## Two-sided filling of a membrane: solution

**Premises.** A model silicon membrane, initially free of aluminium, has thickness $L=$ 4000 nm. Both faces are held at concentration $C_s$ at 1200 °C. The diffusivity is constant, with assumed value $D=$ 3 × 10⁻¹² cm²/s. Let $u=1-C/C_s$ and $\theta=Dt/L^2$, and let $F$ be the content divided by its final value.

**(a) Three-site model [4 marks]**

Place sites at $L/4,\ L/2,\ 3L/4$, with hopping rate $k=16D/L^2$ and $\tau=kt=16\theta$. The faces have $u=0$. By symmetry $u_1=u_3$, so

$$\frac{du_1}{d\tau}=u_2-2u_1,\qquad \frac{du_2}{d\tau}=2u_1-2u_2 .$$

The modes $(u_1,u_2)\propto(1,\pm\sqrt2)$ decay at rates $2\mp\sqrt2$. Starting from $u_j=1$ and averaging over the three sites gives

$$F_3=1-\frac{3+2\sqrt2}{6}e^{-(2-\sqrt2)\tau}-\frac{3-2\sqrt2}{6}e^{-(2+\sqrt2)\tau}.$$

One or two sites have a single symmetric mode, so three is the smallest number that gives a sum.

**(b) Its dual series [3 marks]**

Continue the initial $u_j$ as an odd square wave of period 8, which keeps both faces at zero. On the infinite chain a unit source spreads as $g_n=e^{-2\tau}I_n(2\tau)$, with $I_n$ the modified Bessel function. Summing the sources at site 1 gives

$$\frac{dF_3}{d\tau}=\frac23u_1=\frac23\Big[G_0+2\sum_{q\ge1}(-1)^qG_q\Big],\quad G_q=g_{4q}+\frac{g_{4q+1}+g_{4q-1}}2 .$$

**(c) Continuous membrane [5 marks]**

Expanding $u(x,0)=1$ in sines and averaging over $x$ leaves the odd modes:

$$F=1-\frac8{\pi^2}\sum_{n\ge0}\frac{e^{-(2n+1)^2\pi^2\theta}}{(2n+1)^2}.$$

For the dual series, the odd square wave of period $2L$ has initial slope $2\sum_q(-1)^q\delta(x-qL)$. Spreading each delta function gives the slope at $x=0$, and the two equal face fluxes give

$$\frac{dF}{d\theta}=\frac2{\sqrt{\pi\theta}}\sum_{q=-\infty}^{\infty}(-1)^qe^{-q^2/4\theta}.$$

With $\operatorname{ierfc}z=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z$, integration from $F=0$ yields

$$F=4\sqrt{\frac\theta\pi}+8\sqrt\theta\sum_{q\ge1}(-1)^q\operatorname{ierfc}\frac q{2\sqrt\theta}.$$

The terms alternate and decrease in size. The correction to $\frac4L\sqrt{Dt/\pi}$ is therefore smaller than $8\sqrt{\theta/\pi}\,e^{-1/4\theta}$, which is exponentially small as $\theta\to0$.

**(d) Comparison [3 marks]**

For $N$ sites, $k=(N+1)^2D/L^2$, and odd mode $p$ has

$$\text{weight}=\frac{2\cot^2\alpha_p}{N(N+1)},\quad \text{rate}=4k\sin^2\alpha_p,\quad \alpha_p=\frac{p\pi}{2(N+1)} .$$

As $N\to\infty$ these become $8/(\pi^2p^2)$ and $p^2\pi^2D/L^2$, the terms in (c). The first weight is 0.971 for three sites and 0.811 for the continuum.

| $t$ (s) | $F_3$ | $F$ | $4\sqrt{\theta/\pi}$ |
|---|---|---|---|
| 900 | 0.159 | 0.293 | 0.293 |
| 3600 | 0.483 | 0.583 | 0.586 |
| 14400 | 0.923 | 0.944 | 1.17 |

At 900 s the bound on the continuum correction is 2.2 × 10⁻⁷. At 14400 s the square-root term exceeds 1, so the images are needed.

Both models have a mode sum and an alternating image sum. Their short-time laws differ: $F_3\simeq2\tau/3$, and its first images contribute $-\tau^4/36$ to leading order, a power of time. The square-root law and the exponentially small correction belong to the continuum.

The three-site curve starts far below the continuum curve and rises more steeply, until the two draw together as the membrane fills. Plotted on logarithmic axes are $F_3$, $F$ and their short-time laws against $t$, for $L=$ 4000 nm and $D=$ 3 × 10⁻¹² cm²/s. The continuum curve stays close to its square-root law until the membrane is more than half full.

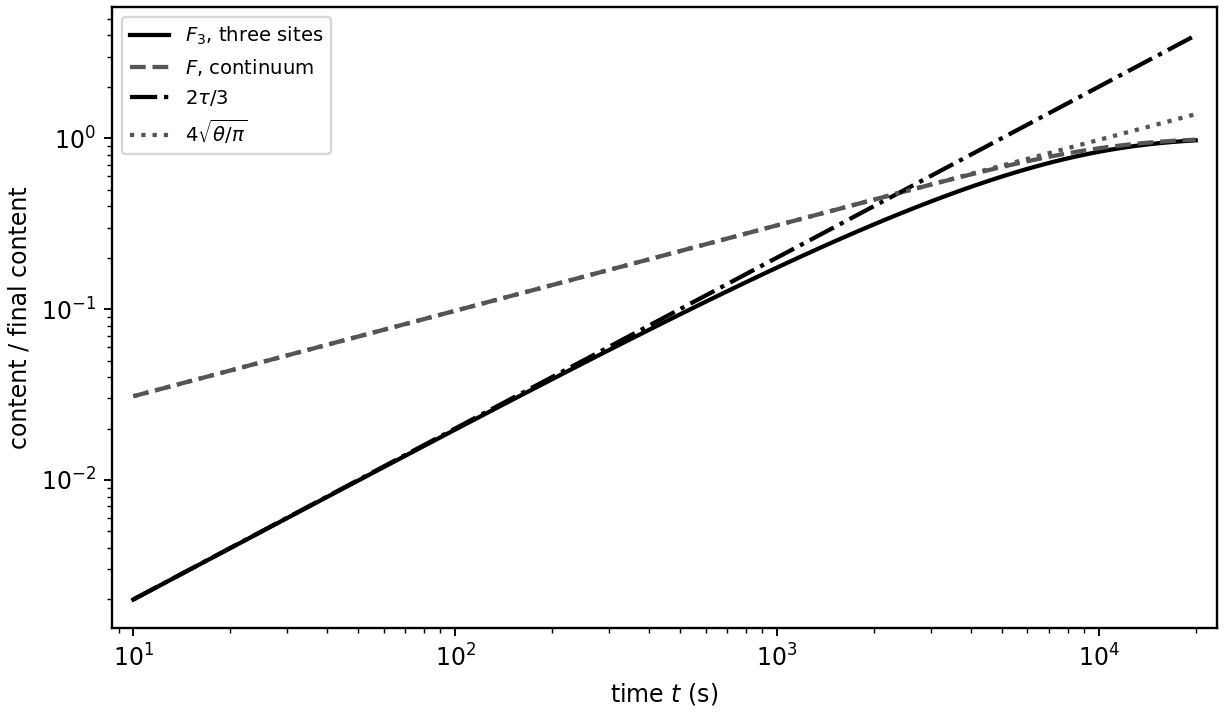

